## Constant resistance of two matched antiserial memristors

Two memristive cells joined back to back carry the same current, but it enters them with opposite polarity. If the cells are identical and their states drift linearly with charge, one resistance rises at the rate at which the other falls. The total stays at its initial value, whatever the waveform, at least until a cell reaches the end of its state range.

### Premises and conventions

The system is a model pair of Cu–SiO₂ cells in the gradual regime. "Gradual" means here that the state moves at a rate proportional to the current, without a threshold and without a jump. Each cell has an active copper electrode and a counter electrode, separated by an oxide of thickness $L$.

**Resistance.** A region of length $w$, starting at the active electrode, has low resistance per length $R_{\rm on}/L$. The remaining length $L-w$ has high resistance per length $R_{\rm off}/L$, with $R_{\rm off}>R_{\rm on}>0$. Let $x=w/L$, so that $0\le x\le 1$. The two regions are in series, hence

$$R(x)=R_{\rm on}x+R_{\rm off}(1-x)=R_{\rm off}-\Delta R\,x,\qquad \Delta R=R_{\rm off}-R_{\rm on}.$$

**Drift.** Let $j$ be the current that enters a cell at its active electrode. The field in the low-resistance region is $R_{\rm on}j/L$. The end of this region is taken to move with velocity $\mu R_{\rm on}j/L$, where $\mu>0$ is a constant mobility. Division by $L$ gives, for $0<x<1$,

$$\frac{dx}{dt}=\frac{j}{Q},\qquad Q=\frac{L^2}{\mu R_{\rm on}}.$$

The constant $Q$ is the charge that would carry the state from $x=0$ to $x=1$. No window function multiplies the drift rate.

**Connection.** The two counter electrodes are joined, and no current leaves the pair at this node. Capacitive currents are omitted from the model. A current $i(t)$ enters cell 1 at its active electrode and leaves cell 2 at its active electrode. Therefore

$$j_1=i,\qquad j_2=-i.$$

**Matching and start.** Both cells have the same $R_{\rm on}$, $R_{\rm off}$ and $Q$. Their initial states $x_1(0)=a$ and $x_2(0)=b$ may differ, but both lie strictly between 0 and 1. The drive is piecewise continuous.

### The conserved sum

While both states are in the interior, the drift law gives

$$\frac{dx_1}{dt}=\frac{i}{Q},\qquad \frac{dx_2}{dt}=-\frac{i}{Q}.$$

Adding the two equations removes the current:

$$\frac{d}{dt}(x_1+x_2)=0,\qquad x_1+x_2=a+b\equiv s.$$

Write $R_1=R(x_1)$ and $R_2=R(x_2)$. Since $R(x)$ is linear in $x$, the total resistance depends on the states through their sum:

$$R_1+R_2=2R_{\rm off}-\Delta R\,(x_1+x_2)=2R_{\rm off}-\Delta R\,s.$$

Evaluating the right-hand side at $t=0$ gives the result

$$\boxed{R_1(t)+R_2(t)=R_1(0)+R_2(0)\equiv R_S.}$$

It holds up to the first time at which a state reaches 0 or 1. That time itself is included, because the states are continuous. No property of $i(t)$ beyond integrability was used, so the value $R_S$ does not depend on the waveform.

### Terminal behaviour

Let $v_1$ and $v_2$ be the voltages of the active electrodes relative to the common node. Then $v_1=R_1i$ and $v_2=-R_2i$. The voltage applied from the active electrode of cell 1 to that of cell 2 is

$$v=v_1-v_2=(R_1+R_2)\,i=R_S\,i.$$

Thus the pair obeys Ohm's law at its terminals while its internal states move. Under a voltage drive the current is $i=v/R_S$, which is defined because $R_S>0$.

The flux–charge relation shows the same cancellation. Define $q(t)=\int_0^t i\,dt'$. Integration of the drift equations gives

$$x_1=a+\frac{q}{Q},\qquad x_2=b-\frac{q}{Q}.$$

The voltage drops along the current direction are $R_1i$ and $R_2i$. With $i\,dt=dq$, their time integrals are

$$\varphi_1=\int_0^q R_1\,dq'=R_1(0)\,q+\left(-\frac{\Delta R}{2Q}\right)q^2,$$

$$\varphi_2=\int_0^q R_2\,dq'=R_2(0)\,q+\frac{\Delta R}{2Q}\,q^2.$$

Each cell has a quadratic term, and the two terms cancel in the sum $\varphi=\varphi_1+\varphi_2=R_Sq$.

### How long the result is guaranteed

The state $x_1$ stays inside its range when $-Qa<q<Q(1-a)$. The state $x_2$ does so when $-Q(1-b)<q<Qb$. Both conditions hold together when

$$-Q\min(a,1-b)<q(t)<Q\min(1-a,b).$$

For a voltage drive, $q=\varphi/R_S$ with $\varphi(t)=\int_0^t v\,dt'$. The condition becomes

$$-R_SQ\min(a,1-b)<\varphi(t)<R_SQ\min(1-a,b).$$

The waveform therefore sets the time at which a boundary is reached, through its accumulated flux, but it does not set the resistance before that time.

### What happens at a boundary

To continue the motion, add a hard-stop premise: a state at 0 or 1 remains there while the current pushes it outward, and resumes linear drift when the current reverses. Take $i>0$ at the boundary. There are three cases.

- **$s<1$.** Then $b<1-a$, so cell 2 reaches $x_2=0$ first. Cell 1 continues to drift, and $d(R_1+R_2)/dt=-\Delta R\,i/Q$. The total resistance falls.
- **$s>1$.** Then $1-a<b$, so cell 1 reaches $x_1=1$ first. Cell 2 continues to drift, and $d(R_1+R_2)/dt=+\Delta R\,i/Q$. The total resistance rises.
- **$s=1$.** Cell 1 reaches 1 at the moment cell 2 reaches 0. Both stop together and leave together when the current reverses. The total remains $R_{\rm on}+R_{\rm off}$ throughout.

The case $i<0$ follows by exchanging the cell labels. Reaching a boundary thus ends the constancy for $s\ne1$ if the current continues to push outward, whereas complementary initial states, $s=1$, preserve it.

### The role of matching

Let the cells now have separate parameters $\Delta R_1,Q_1$ and $\Delta R_2,Q_2$. In the interior,

$$\frac{d}{dt}(R_1+R_2)=-\left(\frac{\Delta R_1}{Q_1}-\frac{\Delta R_2}{Q_2}\right)i.$$

This vanishes for every current waveform if and only if $\Delta R_1/Q_1=\Delta R_2/Q_2$. Identical cells satisfy this condition. Equal initial resistances are not required.

### Numerical illustration

Consider the model pair of antiserial Cu–SiO₂ cells with assumed parameters $R_{\rm on}=2$ kΩ, $R_{\rm off}=20$ kΩ and $Q=20$ nC. The initial states are $a=0.3$ and $b=0.6$. The drive is

$$v(t)=V_0\sin\frac{2\pi t}{T},\qquad V_0=0.5\ \text{V},\qquad T=1\ \text{ms}.$$

The constant total resistance is

$$R_S=2R_{\rm off}-\Delta R(a+b)=23.8\ \text{kΩ}.$$

Integration of the voltage gives the charge

$$q(t)=\frac{V_0T}{2\pi R_S}\left(1-\cos\frac{2\pi t}{T}\right).$$

It is never negative, so the upper charge limit is the relevant one. The largest charge, $V_0T/(\pi R_S)$, is reached at $t=T/2$. Both states stay in the interior for all time if

$$V_0<V_c=\frac{\pi R_SQ}{T}\min(1-a,b)=0.897\ \text{V}.$$

The chosen amplitude satisfies this condition. The states and resistances during the first half period are as follows.

| Time | $q$ (nC) | $x_1$ | $x_2$ | $R_1$ (kΩ) | $R_2$ (kΩ) | $R_1+R_2$ (kΩ) |
|---|---|---|---|---|---|---|
| $0$ | 0 | 0.3 | 0.6 | 14.60 | 9.20 | 23.80 |
| $T/4$ | 3.34 | 0.467 | 0.433 | 11.59 | 12.21 | 23.80 |
| $T/2$ | 6.69 | 0.634 | 0.266 | 8.58 | 15.22 | 23.80 |

During the second half period the charge returns to zero and the states retrace their paths. Cell 1 changes by 6.02 kΩ between $t=0$ and $t=T/2$, cell 2 changes by the same amount in the opposite direction, and the model pair presents a constant 23.8 kΩ to the source.

How much charge can pass before the total resistance departs from $R_S$? The plot shows $R_1$, $R_2$ and their sum against the charge supplied by a current of one sign, starting from $a=0.3$ and $b=0.6$, with $R_{\rm on}=2$ kΩ, $R_{\rm off}=20$ kΩ, $Q=20$ nC and hard stops at the boundaries. Between $-6.0$ and $12$ nC the two resistances change in opposite directions and the sum stays constant; beyond either limit one cell has stopped, and the sum falls until the other stops too.

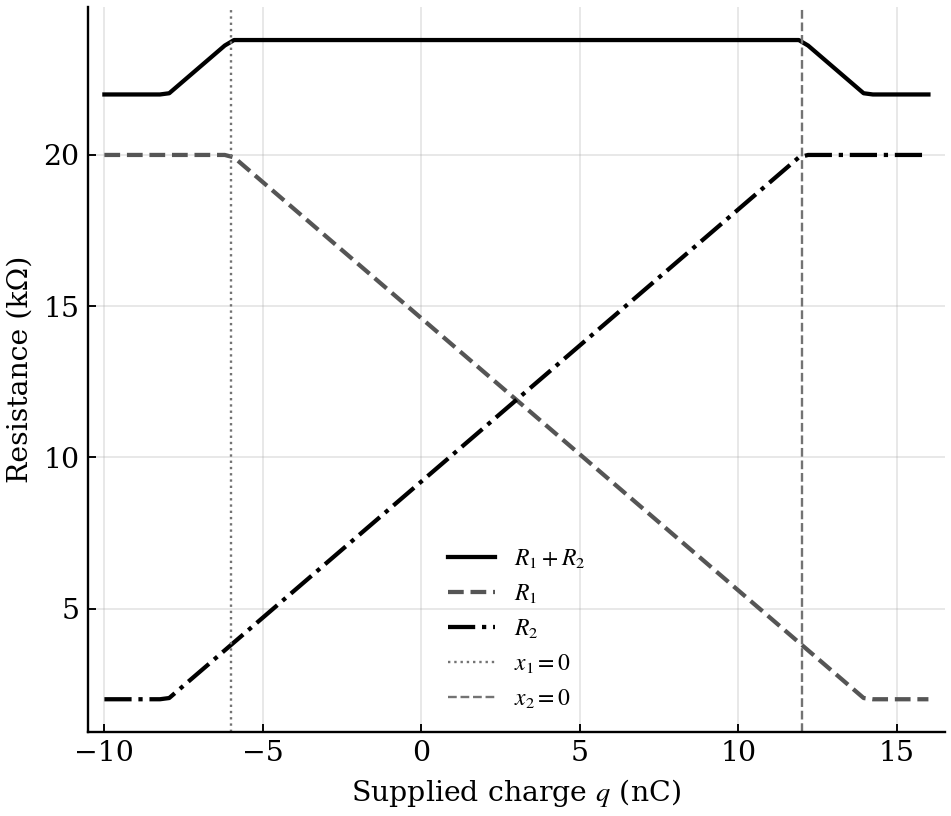

